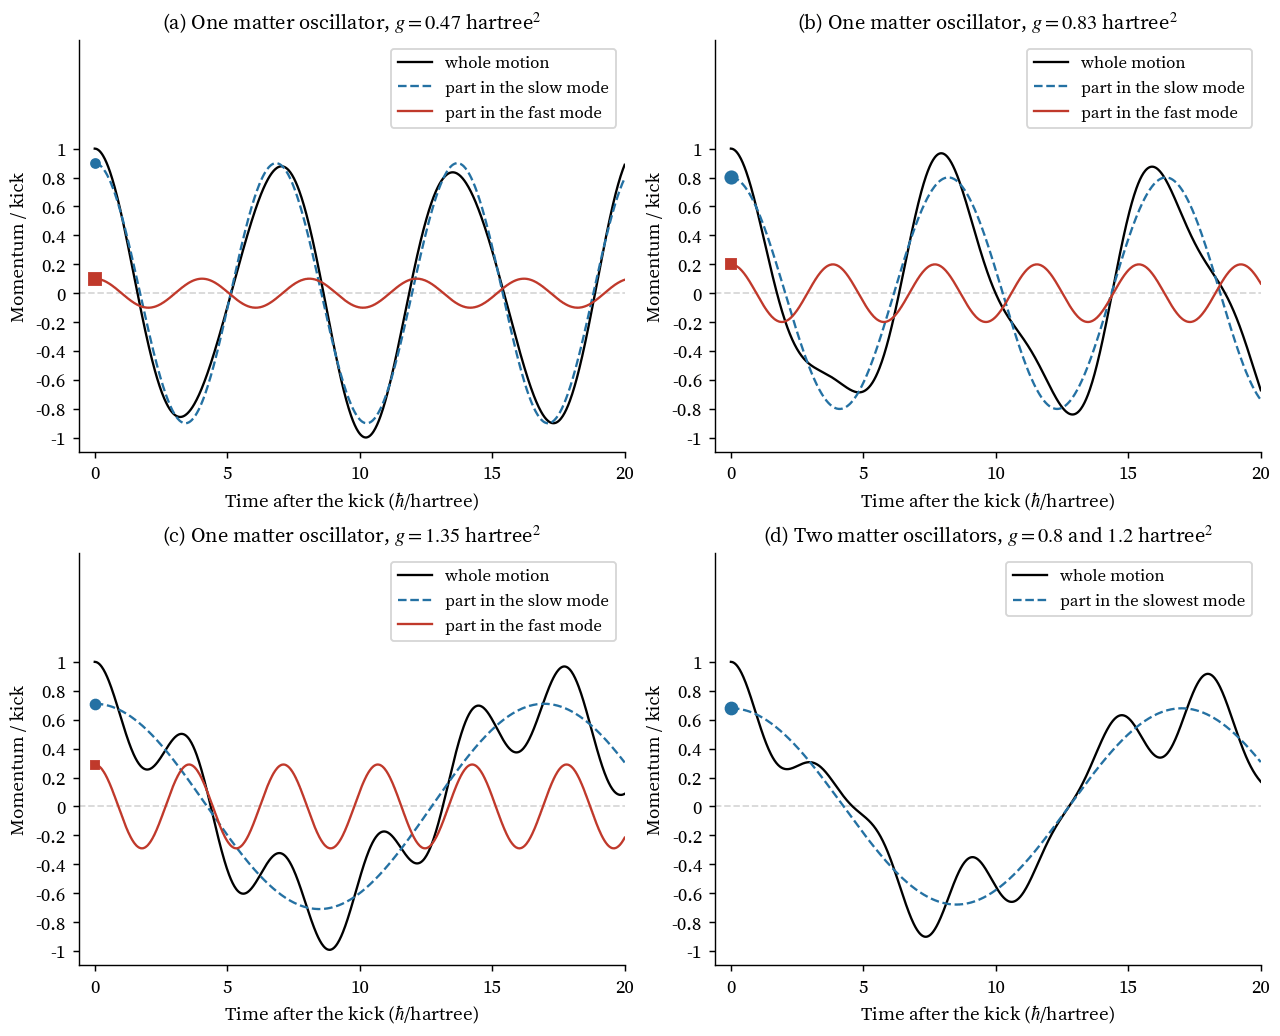

**Exercise**

In this model, a harmonic field oscillator is coupled linearly to harmonic matter oscillators. At time zero only the field oscillator receives a kick; all displacements are zero and the matter is at rest. The black curves show the field oscillator's momentum, which is a sum of cosines, one per normal mode. Call a mode's starting height its weight $\rho_n$ and its angular frequency $\omega_n$ (in hartree, with $\hbar=1$).

1. For panels (a) and (c), evaluate $\sum\rho_n$ and $\sum\rho_n\omega_n^2$. What does the coupling $g$ change?
2. Panel (d) has the same field oscillator, but two of its three modes are not drawn. Find their combined weight and their weighted root-mean-square frequency.

**Solution**

**1.** The markers give the weights, and the spacing of the crests gives the periods $T_n$, with $\omega_n=2\pi/T_n$.

| Panel, mode | $\rho_n$ | $T_n$ | $\omega_n^2$ | $\rho_n\omega_n^2$ |
|---|---|---|---|---|
| (a) slow | 0.90 | 6.85 | 0.84 | 0.76 |
| (a) fast | 0.10 | 4.05 | 2.41 | 0.24 |
| (c) slow | 0.71 | 17.0 | 0.14 | 0.10 |
| (c) fast | 0.29 | 3.56 | 3.1 | 0.90 |

Both sums equal 1 in both panels, the second in hartree². The coupling redistributes weight and shifts frequencies, but leaves the sums alone.

The second sum is minus the initial curvature of the black curve. The coupling force on the field is proportional to the matter displacement, so its contribution to this curvature is proportional to the matter velocity, which is zero at the start. Only the field's own squared frequency, 1 hartree², remains. Panel (b) offers an independent check.

**2.** The argument holds for any number of matter oscillators. In (d), the blue marker and the blue trough, half a period after the kick, give

$$\rho_1\approx0.68,\qquad \omega_1^2\approx(\pi/8.5)^2\approx0.14 .$$

The hidden modes therefore carry weight $1-0.68=0.32$, and

$$\omega_{\rm rms}\approx\sqrt{\frac{1-0.68\times0.14}{0.32}}\approx1.7\ \text{hartree}.$$

One hidden mode must lie below this frequency and the other above it.